\section{Uncorrectable errors in a periodically scrubbed memory}

\subsection{Conventions and result}

A memory holds $M$ words of $n\ge 2$ bits, check bits included. The code corrects one wrong bit per word, so a word becomes uncorrectable when a second bit is wrong at the same time. Each bit is upset by a Poisson process of constant rate $\lambda$, independently of the other bits in its word, and each upset inverts the stored value. Every word is scrubbed at intervals $T$. The scrub is instantaneous and leaves the word with correct content: a single wrong bit is corrected, and an uncorrectable word is reloaded from a valid copy. Between scrubs the word is neither written nor corrected.

Let $F$ be the probability that a given word fails during one interval, a failure being counted once per interval. The mean number of failures per interval is $MF$, so the mean failure rate of the memory is
\begin{equation}
R=\frac{MF}{T}. \label{eq:rate}
\end{equation}
The result to be derived is
\begin{equation}
R\simeq\frac{M\,n(n-1)\,\lambda^{2}T}{2},\qquad n\lambda T\ll 1. \label{eq:result}
\end{equation}
Both derivations use the dimensionless interval $x=\lambda T$ and take $nx\le 1$. Each gives upper and lower bounds on $F$ that close on the same leading term as $nx\to 0$.

\subsection{First derivation: counting pairs of struck bits}

Call a bit struck if it suffers at least one upset during the interval. In this derivation a word fails if at least two of its bits are struck; the corresponding probability is $F_A$. A bit is struck with probability
\begin{equation}
q=1-e^{-x}=\int_0^x e^{-y}\,dy .
\end{equation}
Since $1-y\le e^{-y}\le 1$ for $y\ge 0$, integration gives
\begin{equation}
x-\frac{x^2}{2}\le q\le x. \label{eq:q}
\end{equation}

Let $K$ be the number of struck bits in the word. The number of struck pairs is $\binom{K}{2}$ and the number of struck triples is $\binom{K}{3}$. A given pair is struck with probability $q^2$ and a given triple with probability $q^3$. Summing over all pairs and all triples gives the mean values
\begin{equation}
\left\langle\binom{K}{2}\right\rangle=\binom{n}{2}q^2,\qquad
\left\langle\binom{K}{3}\right\rangle=\binom{n}{3}q^3. \label{eq:moments}
\end{equation}

Let $\theta$ equal 1 if $K\ge 2$ and 0 otherwise, so that $F_A=\langle\theta\rangle$. For every $K$,
\begin{equation}
\binom{K}{2}-2\binom{K}{3}\le\theta\le\binom{K}{2}. \label{eq:indicator}
\end{equation}
The right-hand inequality holds because a word with at least two struck bits contains at least one struck pair. For the left-hand one, write its left side as $\binom{K}{2}\left[1-2(K-2)/3\right]$ for $K\ge2$. This equals 1 for $K=2$ and $K=3$, and is negative for $K\ge 4$. For $K<2$ all three members vanish.

Averaging \eqref{eq:indicator} with \eqref{eq:moments}, and using $\binom{n}{3}=\binom{n}{2}(n-2)/3$, gives
\begin{equation}
\binom{n}{2}q^2\left[1-\frac{2(n-2)q}{3}\right]\le F_A\le\binom{n}{2}q^2 .
\end{equation}
The upper bound in \eqref{eq:q} turns the right side into $\binom{n}{2}x^2$. On the left, $q\le x$ in the bracket can only lower the expression, and the bracket stays positive because $nx\le1$. The lower bound in \eqref{eq:q} gives $q^2\ge x^2(1-x/2)^2\ge x^2(1-x)$. Multiplying the two factors and dropping the non-negative product of their corrections leads to
\begin{equation}
\frac{n(n-1)x^2}{2}\left[1-\frac{(2n-1)x}{3}\right]\le F_A\le\frac{n(n-1)x^2}{2}. \label{eq:FA}
\end{equation}
The relative correction is at most $(2n-1)x/3$, which vanishes with $nx$. Inserting the leading term in \eqref{eq:rate} gives
\begin{equation}
R\simeq\frac{M}{T}\,\frac{n(n-1)(\lambda T)^2}{2}=\frac{M\,n(n-1)\lambda^2T}{2}.
\end{equation}

\subsection{Second derivation: rate equations between scrubs}

Let $t$ be the time since the last scrub of a word. Let $p_0(t)$ be the probability that the word has not failed and has no wrong bit, and $p_1(t)$ the probability that it has not failed and has one wrong bit. Failure now means that two bits are wrong at the same instant, and a failed word remains counted as failed until the scrub.

From the state without errors, any of $n$ bits can be upset. From the state with one error, an upset of one of the $n-1$ correct bits causes failure, whereas a second upset of the wrong bit restores it. Hence
\begin{equation}
\dot p_0=-n\lambda p_0+\lambda p_1,\qquad
\dot p_1=n\lambda p_0-n\lambda p_1, \label{eq:master}
\end{equation}
with $p_0(0)=1$ and $p_1(0)=0$. The loss term of $p_1$ is the sum of the failure rate $(n-1)\lambda$ and the restoration rate $\lambda$.

Set $p_i=e^{-n\lambda t}u_i$. Then $\dot u_0=\lambda u_1$ and $\dot u_1=n\lambda u_0$, so $\ddot u_0=n\lambda^2u_0$ with $u_0(0)=1$ and $\dot u_0(0)=0$. The solution is
\begin{equation}
p_0=e^{-n\lambda t}\cosh(\sqrt n\,\lambda t),\qquad
p_1=\sqrt n\,e^{-n\lambda t}\sinh(\sqrt n\,\lambda t). \label{eq:solution}
\end{equation}
The probability of failure during the interval is the integral of the flow out of the one-error state:
\begin{equation}
F_B=(n-1)\lambda\int_0^T p_1(t)\,dt=1-p_0(T)-p_1(T). \label{eq:flow}
\end{equation}

Bounds on $p_1$ now give the leading term. Since $p_0\le 1$ and $p_1\ge0$, equation \eqref{eq:master} gives $\dot p_1\le n\lambda$, hence $p_1\le n\lambda t$. Since $\cosh$ is at least 1, equation \eqref{eq:solution} gives $p_0\ge e^{-n\lambda t}\ge 1-n\lambda t$. Using both bounds in the second rate equation,
\begin{equation}
\dot p_1\ge n\lambda(1-n\lambda t)-n\lambda(n\lambda t)=n\lambda(1-2n\lambda t),
\end{equation}
and integration from zero yields
\begin{equation}
n\lambda t-(n\lambda t)^2\le p_1(t)\le n\lambda t .
\end{equation}
Inserting this in \eqref{eq:flow} and integrating over the interval gives
\begin{equation}
\frac{n(n-1)x^2}{2}\left[1-\frac{2nx}{3}\right]\le F_B\le\frac{n(n-1)x^2}{2}. \label{eq:FB}
\end{equation}
The leading failure rate of one word at time $t$ is therefore $n(n-1)\lambda^2t$. It grows linearly from zero after each scrub, and its mean over the interval is $n(n-1)\lambda^2T/2$. Multiplication by $M$ gives \eqref{eq:result}; the factor $1/2$ here comes from the mean time since the last scrub, $T/2$.

\subsection{Evaluation for a cache}

Consider a cache with 32 Mbit of data, where 1 Mbit is $2^{20}$ bits. Each 137-bit word contains 128 data bits and 9 check bits, so the cache has 262144 words. The scrub interval is 600 s. The upset rate is an assumed model parameter, 3 × 10⁻¹⁶ s$^{-1}$ per bit.

These inputs give $n\lambda T$ = 2.47 × 10⁻¹¹, so the condition of \eqref{eq:result} is met. The rate of uncorrectable words is 1.32 × 10⁻¹⁹ s$^{-1}$. Over an assumed service time of 3 × 10⁸ s, the expected number of such words is 3.96 × 10⁻¹¹.

If the same cache is left unscrubbed for the whole service time, $T$ in \eqref{eq:result} is replaced by that time. The small parameter is then 1.23 × 10⁻⁵, and the expected number rises to 1.98 × 10⁻⁵. Scrubbing lowers the expected number by the ratio of the service time to the scrub interval, a factor of 5.00 × 10⁵.

\subsection{What each route assumes}

\textbf{Both routes.} Upsets of different bits in a word are independent, so one event never upsets two bits of the same word. All bits have the same constant $\lambda$, each interval starts with correct content, and no write or correction intervenes before the next scrub. Independence between different words is not needed, because the mean of a sum is the sum of the means. The scrubs of different words may also be staggered, since each word keeps its own period $T$.

\textbf{Pair counting.} This route needs the probability $q$ that a bit is struck during the interval and the independence of the bits. The order of the upsets does not enter, nor does the effect of a second upset on the same bit. Its failure criterion is correspondingly broad: it includes a word in which one bit is upset and restored before another bit is upset.

\textbf{Rate equations.} This route needs transition rates that depend on the present number of wrong bits alone. That requires upsets without memory and the same $\lambda$ for every bit and for both stored values. It follows the order of the upsets and counts a word as failed when two bits are wrong simultaneously.

The two criteria can be compared through the complete expressions
\begin{equation}
F_A=1-n e^{-(n-1)x}+(n-1)e^{-nx},
\end{equation}
which follows by subtracting the probabilities of no struck bit and one struck bit from 1, and
\begin{equation}
F_B=1-e^{-nx}\left[\cosh(\sqrt n\,x)+\sqrt n\sinh(\sqrt n\,x)\right].
\end{equation}
At fixed $n$ their expansions agree in second order and differ first in third order:
\begin{equation}
F_A-F_B=\frac{n(n-1)x^3}{6}+O(x^4).
\end{equation}
This difference is the probability, to leading order, that one bit is upset twice and a different bit afterwards: there are $n(n-1)$ ordered choices of the two bits, and three ordered upset times contribute $x^3/6$. Relative to the common leading term it is $x/3$, so the choice of criterion leaves \eqref{eq:result} unchanged.

The leading term merges with the complete failure probability at small $n\lambda T$, but continues to rise where the complete probability levels off at 1. The curves show $F_B$ and its leading term against $n\lambda T$ for words of fixed length $n$ = 137. At $n\lambda T=1$ the leading term is too large by a factor of 1.9.

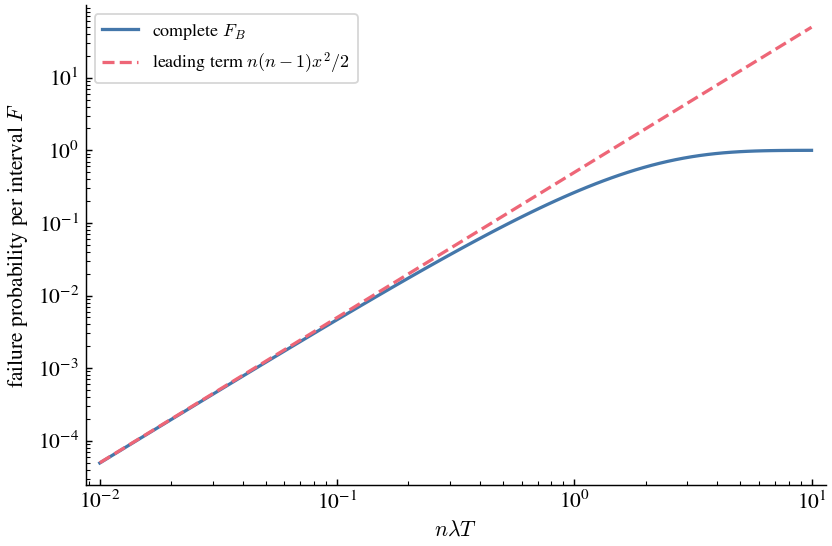

